# The dopant sum rule of an oxidised wafer: response to one changed condition

**The question.** A bare silicon wafer, uniformly doped with gallium at $C_b$ = 10¹⁷ cm⁻³, grows $x_{ox}$ = 300 nm of oxide while dopant escapes through that oxide to the gas. How does the dose missing from the silicon respond when one condition is changed?

**Where the consumed silicon enters.** Take a planar, semi-infinite wafer and conserve the dopant. Let $a$ be the silicon thickness consumed per oxide thickness, $C(x)$ the concentration at depth $x$ below the present interface, $Q_{ox}$ the dose in the oxide and $Q_{evap}$ the dose lost to the gas. Above a plane at depth $L$ below the original surface, deep enough that no dopant crosses it,

$$C_bL=Q_{ox}+Q_{evap}+\int_0^{L-ax_{ox}}C\,dx .$$

Subtracting the integral from $C_b(L-ax_{ox})$ and letting $L\to\infty$ gives the missing dose

$$M\equiv\int_0^\infty (C_b-C)\,dx=Q_{ox}+Q_{evap}-Q_c,\qquad Q_c=a\,x_{ox}C_b .$$

No growth law has entered. The remaining silicon has a net deficit if oxide and gas take more than the dose $Q_c$ of the consumed layer, and a net excess if they take less.

**What a prediction needs in addition.** Assume growth $x_{ox}^2=Bt$ with constant $B$, and constant diffusivities $D$ in silicon and $D_{ox}$ in oxide. New oxide forms at the interface, so the oxide is at rest relative to its outer surface, where the concentration is held at zero. At the interface the concentration is $C_i$ in silicon and $C_i/m$ in oxide, which defines the segregation coefficient $m$.

The quantities $\lambda=ax_{ox}/(2\sqrt{Dt})$ and $\mu=x_{ox}/(2\sqrt{D_{ox}t})$ are then constant. With $y$ measured from the outer surface, the diffusion equation in each material's rest frame is solved by

$$C=C_b-(C_b-C_i)\frac{\operatorname{erfc}\left(\lambda+x/(2\sqrt{Dt})\right)}{\operatorname{erfc}\lambda},\qquad C_{ox}=\frac{C_i}{m}\,\frac{\operatorname{erf}(\mu y/x_{ox})}{\operatorname{erf}\mu}.$$

**The rule fixes the interface concentration.** Integrating the profiles over depth, and the escaping flux $D_{ox}\,\partial_yC_{ox}|_{y=0}$ over time, gives

$$M=ax_{ox}(C_b-C_i)\,s,\qquad s=\frac{e^{-\lambda^2}}{\sqrt\pi\,\lambda\operatorname{erfc}\lambda}-1,$$

$$Q_{evap}=\frac{C_ix_{ox}}{m\sqrt\pi\,\mu\operatorname{erf}\mu},\qquad Q_{ox}+Q_{evap}=\frac{C_ix_{ox}}{m}\,g,\qquad g=1+\frac{e^{-\mu^2}}{\sqrt\pi\,\mu\operatorname{erf}\mu}.$$

With $r=g/(am)$ the sum rule reads $s(C_b-C_i)=rC_i-C_b$, so

$$\frac{C_i}{C_b}=\frac{1+s}{r+s},\qquad M=Q_c\,\frac{s(r-1)}{r+s}.$$

**Which way the factors move.** The product $\mu e^{\mu^2}\operatorname{erf}\mu$ rises with $\mu$, so $g$ falls. The integral $\int_0^\infty e^{-v-v^2/(4\lambda^2)}dv=1/(1+s)$ is below 1 and rises with $\lambda$, so $s$ is positive and falls. Hence $M$ has the sign of $r-1$.

**The reference case.** The assumed model parameters are $a$ = 0.44, $m$ = 20, $D$ = 10⁻¹³ cm²/s, $D_{ox}$ = 10⁻¹¹ cm²/s and $t$ = 3600 s; all results below belong to this model. They give $r$ = 9.17, $s$ = 1.31 and $C_i/C_b$ = 0.220. The gas takes 2.65 × 10¹² cm⁻², the oxide holds 1.65 × 10¹⁰ cm⁻² and the consumed layer supplies 1.32 × 10¹² cm⁻². The balance is $M_0$ = 1.35 × 10¹² cm⁻².

**A measure of size.** For $r>1$,

$$E_r=\frac{\partial\ln M}{\partial\ln r}=\frac{r(1+s)}{(r-1)(r+s)},\qquad E_s=\frac{\partial\ln M}{\partial\ln s}=\frac{r}{r+s},$$

here 0.247 and 0.875. For estimates, hold these exponents fixed and use the leading terms at small argument, $g\approx1/(2\mu^2)$ and $s\approx1/(\sqrt\pi\lambda)$. At fixed thickness, $r$ then scales as $D_{ox}t/m$ and $s$ as $\sqrt{Dt}$.

**The changes, by reasoning.**

1. *Double $C_b$, or double $x_{ox}$ at the same $B$.* Both $r$ and $s$ stay fixed while $Q_c$ doubles, so $M$ doubles.
2. *Double $m$.* The oxide accepts less dopant at a given $C_i$. The deficit falls, by an estimated factor $2^{-E_r}$.
3. *Double $D_{ox}$.* Escape is faster and the deficit rises, by an estimated $2^{E_r}$. No increase of $D_{ox}$ takes it beyond $sQ_c$ = 1.28 $M_0$, the limit $C_i\to0$.
4. *Double $D$.* The silicon supplies dopant from greater depth, and the deficit rises by an estimated $2^{E_s/2}$. By the sum rule, $Q_{ox}+Q_{evap}$ must rise with it. At fixed $g$ this requires a higher $C_i$, although more dopant is missing.
5. *Grow the same oxide in half the time.* Both $r$ and $s$ fall, and the deficit falls by an estimated $2^{-E_r-E_s/2}$.
6. *Seal the outer surface against dopant, with growth unchanged.* Now $Q_{evap}=0$ and the oxide is uniform at $C_i/m$, so $g=1$. Since $am>1$, $M$ turns negative and $C_i>C_b$. Then $Q_{ox}>x_{ox}C_b/m$, and the sum rule gives $M>-(a-1/m)x_{ox}C_b$.

**The changes, by calculation.** The last two columns use the full expressions for $g$ and $s$.

| Change | Predicted $M/M_0$ | Calculated $M/M_0$ | $C_i/C_b$ |
|---|---|---|---|
| $C_b$ or $x_{ox}$ doubled | 2 | 2 | 0.220 |
| $m$ doubled | 0.842 | 0.780 | 0.392 |
| $D_{ox}$ doubled | 1.19 | 1.13 | 0.118 |
| $D$ doubled | 1.35 | 1.41 | 0.266 |
| Time halved | 0.622 | 0.552 | 0.338 |
| Surface sealed | between −0.869 and 0 | −0.800 | 1.62 |

**A zero deficit does not mean zero loss.** With the surface open, $M$ vanishes at $g=am$, a condition that does not contain $D$. It is met when the same oxide is grown in 366 s, and faster growth leaves an excess. At that growth time the remaining silicon is uniform at $C_b$, yet 94.3 % of the consumed layer's gallium has gone to the gas, and the oxide holds the rest.

The condition $g=am$ appears as a common zero when $M/Q_c$ is plotted against growth time for the reference $D$, for $4D$ and for $D/4$, with $x_{ox}$ = 300 nm and $a$, $m$ and $D_{ox}$ at their reference values. A larger $D$ enlarges both the excess left by fast growth and the deficit left by slow growth, but all three curves change sign at 366 s. The dose lost to the gas, drawn for the reference $D$, stays positive throughout and is already 0.943 $Q_c$ at that point.

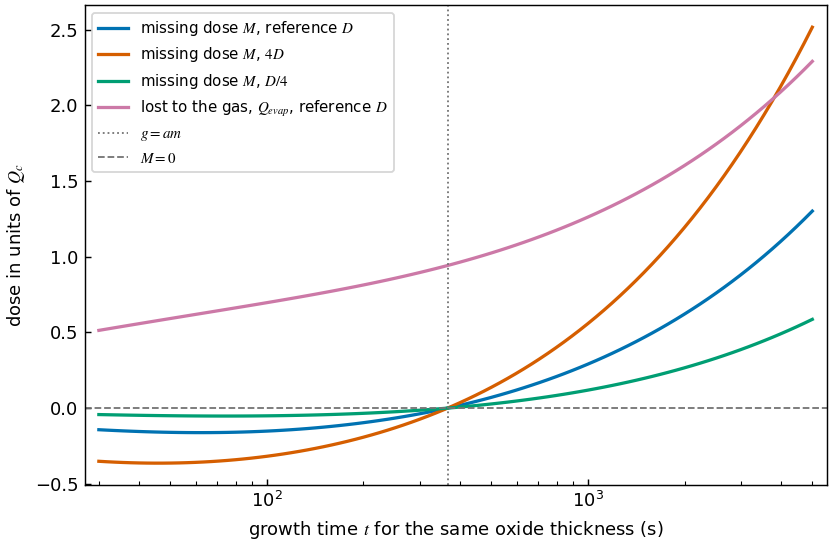

